QUESTION: Why does less power leave my six-mirror EUV box than R₀⁶ predicts?

I am modelling a projection box with six Mo/Si multilayer mirrors, working at 13.5 nm. Near its peak, each mirror i has the power reflectance

R_i(λ) = R₀ exp[−(λ − λ_i)²/(2w²)].

Here R₀ is the peak height, λ_i the centre of the peak, and w the rms width of the curve of power reflectance against wavelength. All six mirrors share the assumed values R₀ = 0.68 and w = 0.2 nm. The centres differ slightly. For this exercise they are

λ₁ = 13.43 nm
λ₂ = 13.48 nm
λ₃ = 13.49 nm
λ₄ = 13.52 nm
λ₅ = 13.53 nm
λ₆ = 13.55 nm

The light entering the box has a flat spectrum, with an assumed spectral power density S = 50 W/nm. I want the total power that leaves the last mirror.

MY ATTEMPT (WRONG: the result disagrees with a direct numerical integration)

(1) Light has to reflect from all six mirrors, so the reflectances multiply at each wavelength:

P = S ∫ R₁(λ) R₂(λ) ··· R₆(λ) dλ.

(2) The first mirror alone gives a Gaussian integral:

∫ R₁(λ) dλ = R₀ w √(2π).

(3) Each of the other five mirrors reflects a fraction R₀ of what reaches it:

∫ R₁ R₂ ··· R₆ dλ = R₀⁵ ∫ R₁ dλ.

(4) Therefore

P = S R₀⁶ w √(2π) = 2.48 W.

When I multiply the six curves and integrate the product numerically, I get 0.902 W. Which line is at fault, and what should replace it?

ANSWER

Line (3) is at fault. It treats all the light that leaves the first mirror as if it sat at the peak wavelength of each later mirror. For N mirrors of your kind, the band-integrated throughput is

B = ∫ R₁ ··· R_N dλ = R₀^N w √(2π/N) exp[−N s²/(2w²)],

where s² is the variance of the centres, taken with divisor N. The rms passband of the train is w/√N. B has the dimension of a length, and S·B is the power that leaves the box.

1. The symptom

You can catch the error without a numerical integration. Set R₀ = 1 in your line (4) and, for the moment, give all mirrors the same centre. The formula becomes P = S w √(2π), with no trace of the number of mirrors. Six mirrors would pass as much power as one.

Now look at a wavelength one rms width w away from the common centre. One such mirror reflects the fraction exp(−1/2) = 0.607. Six of them in series pass exp(−3) = 0.0498. The same kind of loss occurs at every wavelength other than the centre, so the integral has to fall when mirrors are added. A formula that stays constant in this limit cannot be right.

There is a second symptom. Line (4) does not contain the centres λ_i at all. You could move one mirror's peak far away from the other five, so that their curves hardly overlap, and the predicted power would not change.

2. The faulty line

Lines (1) and (2) are sound. Line (3) replaces R₂(λ), …, R₆(λ) by their peak value R₀ under the integral. But R_i(λ) < R₀ at every wavelength except λ = λ_i. What follows from this is an inequality:

∫ R₁ R₂ ··· R₆ dλ < R₀⁵ ∫ R₁ dλ.

So line (3) states an upper bound as though it were an equality.

The integrand of line (3), R₀⁵ R₁(λ), is much broader than the true product R₁(λ) R₂(λ) ··· R₆(λ), as the plot against wavelength shows for your six centres, with R₀ = 0.68 and w = 0.2 nm. The true curve nowhere rises above the other, and the area between them is what line (3) counts in excess.

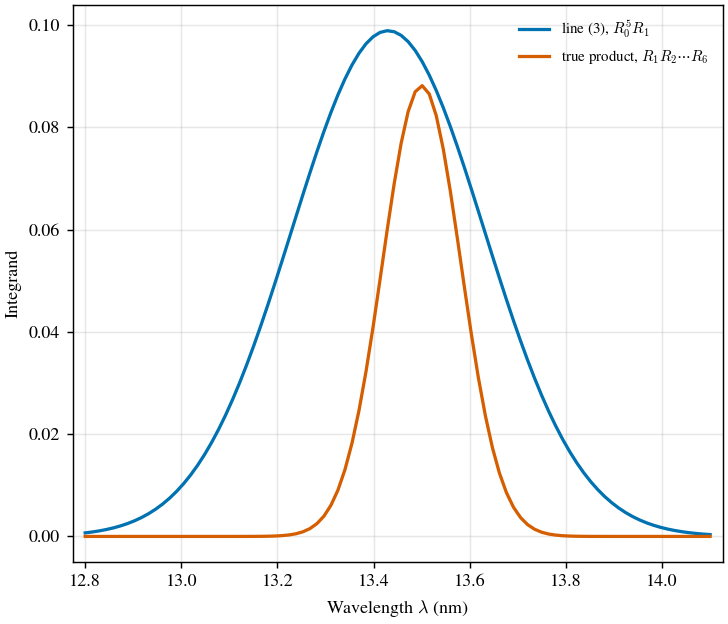

The fraction that mirror k reflects from broadband light is the average of its reflectance, weighted with the spectrum that reaches it. Write T_k(λ) = R₁(λ) ··· R_k(λ) for the transmission of the first k mirrors. Then

P_k / P_(k−1) = ∫ R_k T_(k−1) dλ / ∫ T_(k−1) dλ.

Take two mirrors with the same centre. The numerator is ∫ R₀² exp[−(λ − λ₁)²/w²] dλ = R₀² w √π, and the denominator is R₀ w √(2π). The second mirror therefore reflects the fraction R₀/√2 = 0.481 of the power that reaches it, and not R₀ = 0.68.

3. The mended derivation

Premises: the light meets each mirror once, the power reflectances multiply at each wavelength, all peaks are Gaussian with the same R₀ and w, and the incident spectrum is flat. The Gaussian form is used at all wavelengths, so that the integrals run from −∞ to +∞.

Step 1: multiply the curves. The exponents add:

T(λ) = R₀^N exp[−Σ (λ − λ_i)²/(2w²)],

with the sum running over i = 1, …, N.

Step 2: complete the square. Define the mean centre and the variance by

λₘ = (1/N) Σ λ_i,
s² = (1/N) Σ (λ_i − λₘ)².

Write λ − λ_i = (λ − λₘ) − (λ_i − λₘ) and square it. The cross term is −2(λ − λₘ) Σ (λ_i − λₘ), which vanishes by the definition of λₘ. This leaves

Σ (λ − λ_i)² = N (λ − λₘ)² + N s².

Step 3: read off the shape. Inserting this sum gives

T(λ) = R₀^N exp[−N s²/(2w²)] exp[−N (λ − λₘ)²/(2w²)].

The train has a Gaussian passband centred on λₘ. Comparing the last exponential with exp[−(λ − λₘ)²/(2σ²)] gives

σ = w/√N.

This σ is the rms passband: σ² is the mean of (λ − λₘ)² weighted with T(λ). The scatter of the centres lowers the peak of the train, but it does not alter σ.

Step 4: integrate. A Gaussian of rms width σ and unit height has the area σ√(2π), so

B = R₀^N exp[−N s²/(2w²)] · (w/√N) √(2π)
  = R₀^N w √(2π/N) exp[−N s²/(2w²)].

This is the replacement for your lines (3) and (4).

A note on the variance: if you define it with divisor N − 1 and call it u², then N s² = (N − 1) u². The exponent then reads −(N − 1) u²/(2w²). Putting u² into the formula written for s² would overstate the loss whenever the centres differ.

4. The size of the error in your box

Your six centres have the mean λₘ = 13.50 nm and the standard deviation s = 0.0392 nm, with divisor N = 6. The pieces of the calculation are:

Peak factor: R₀⁶ = 0.0989
Area of one curve of unit height: w√(2π) = 0.501 nm
Narrowing factor: 1/√6 = 0.408
Mismatch factor: exp[−6s²/(2w²)] = 0.891

Their product is B = 0.0180 nm. The power leaving the box is

P = S B = 0.902 W,

in agreement with your numerical integration. Your line (4) gave 2.48 W. The ratio of the wrong power to the right one is

P_wrong / P = √N exp[N s²/(2w²)] = 2.75.

R₀ cancels from this ratio, so a better value of the peak reflectance would not have repaired the estimate. The narrowing contributes the factor √6 = 2.45, and the scatter of the centres contributes 1.12. Narrowing is the larger of the two here.

The error carries over to the exposure time. If a fixed energy E has to leave the box, the time needed is E/P. The wrong power makes this time too short by the same factor, 2.75.

The rms passband is w/√6 = 0.0816 nm, against w = 0.2 nm for one mirror. If you work with full widths at half maximum, multiply each rms width by 2√(2 ln 2). This gives 0.471 nm for one mirror and 0.192 nm for the train.

5. Where the power goes, mirror by mirror

To isolate the narrowing, give all mirrors the same centre, so that s = 0. After k mirrors the power is

P_k = S R₀^k w √(2π/k).

With your R₀, w and S this gives:

k = 1: rms passband 0.2 nm; R₀^k rule 17.0 W; correct 17.0 W
k = 2: rms passband 0.141 nm; R₀^k rule 11.6 W; correct 8.20 W
k = 3: rms passband 0.115 nm; R₀^k rule 7.88 W; correct 4.55 W
k = 6: rms passband 0.0816 nm; R₀^k rule 2.48 W; correct 1.01 W

Here "R₀^k rule" means S R₀^k w √(2π), the analogue of your line (4).

Dividing successive powers gives the fraction reflected by mirror k, for k ≥ 2:

P_k / P_(k−1) = R₀ √[(k − 1)/k].

For the second mirror this is R₀/√2, as found above. For the sixth it is R₀√(5/6) = 0.621. The fraction approaches R₀ as k grows, because the earlier mirrors have already removed much of the light far from the centre. The deficits still accumulate. The square roots for k = 2, …, N multiply to

√(1/2) · √(2/3) ··· √[(N − 1)/N] = 1/√N,

since each numerator cancels the denominator before it.

6. When R₀^N is the right factor

The factor R₀^N answers a different question: what fraction of monochromatic light at the common peak gets through? You can see how the two questions connect by replacing the flat spectrum with a Gaussian line of total power P₀, rms width g and centre λₘ:

S(λ) = P₀/(g√(2π)) · exp[−(λ − λₘ)²/(2g²)].

Multiply this by T(λ) from step 3. The coefficient of −(λ − λₘ)²/2 in the exponent is now 1/g² + N/w², so the integral over the exponential is √(2π)/√(1/g² + N/w²). Dividing by g√(2π) gives

P = P₀ R₀^N exp[−N s²/(2w²)] / √(1 + N g²/w²).

Two limits follow.

Narrow line, g → 0: the square root tends to 1. With equal centres, s = 0, what remains is P₀ R₀^N.

Broad line, g → ∞ with P₀/(g√(2π)) = S held fixed: the result tends to S R₀^N w √(2π/N) exp[−N s²/(2w²)], which is the flat-spectrum formula again.

For an assumed line of rms width g = 0.02 nm entering your six-mirror box, the factor 1/√(1 + 6g²/w²) is 0.971. The condition for dropping it is g ≪ w/√N. The line has to be narrow compared with the passband of the whole train, which is a stricter demand than being narrow compared with one mirror's curve.

The same formula shows what happened in your line (3). With equal centres, the light leaving the first mirror is a Gaussian line with g = w and power P₁ = S R₀ w √(2π). Five mirrors remain, so

P = P₁ R₀⁵ / √(1 + 5) = S R₀⁶ w √(2π/6).

Line (3) amounts to setting g = 0 for this light, although its rms width is w.

7. How well the centres have to match

The mismatch factor also gives you a tolerance. Let ε be the fraction of the power that you allow the scatter of the centres to cost, compared with equal centres. Then

1 − exp[−N s²/(2w²)] = ε,

and solving for s gives

s = w √[−2 ln(1 − ε)/N].

For N = 6 and ε = 0.05, this is s = 0.0262 nm. Your centres have s = 0.0392 nm, so they miss this target. Their actual cost is the fraction 0.109. At fixed w and ε the permitted s falls as 1/√N, so a longer train needs more closely matched mirrors.

Matching the centres recovers the mismatch factor and nothing more. With s = 0 your box would deliver 1.01 W, which is still smaller than your line (4) by the factor √6.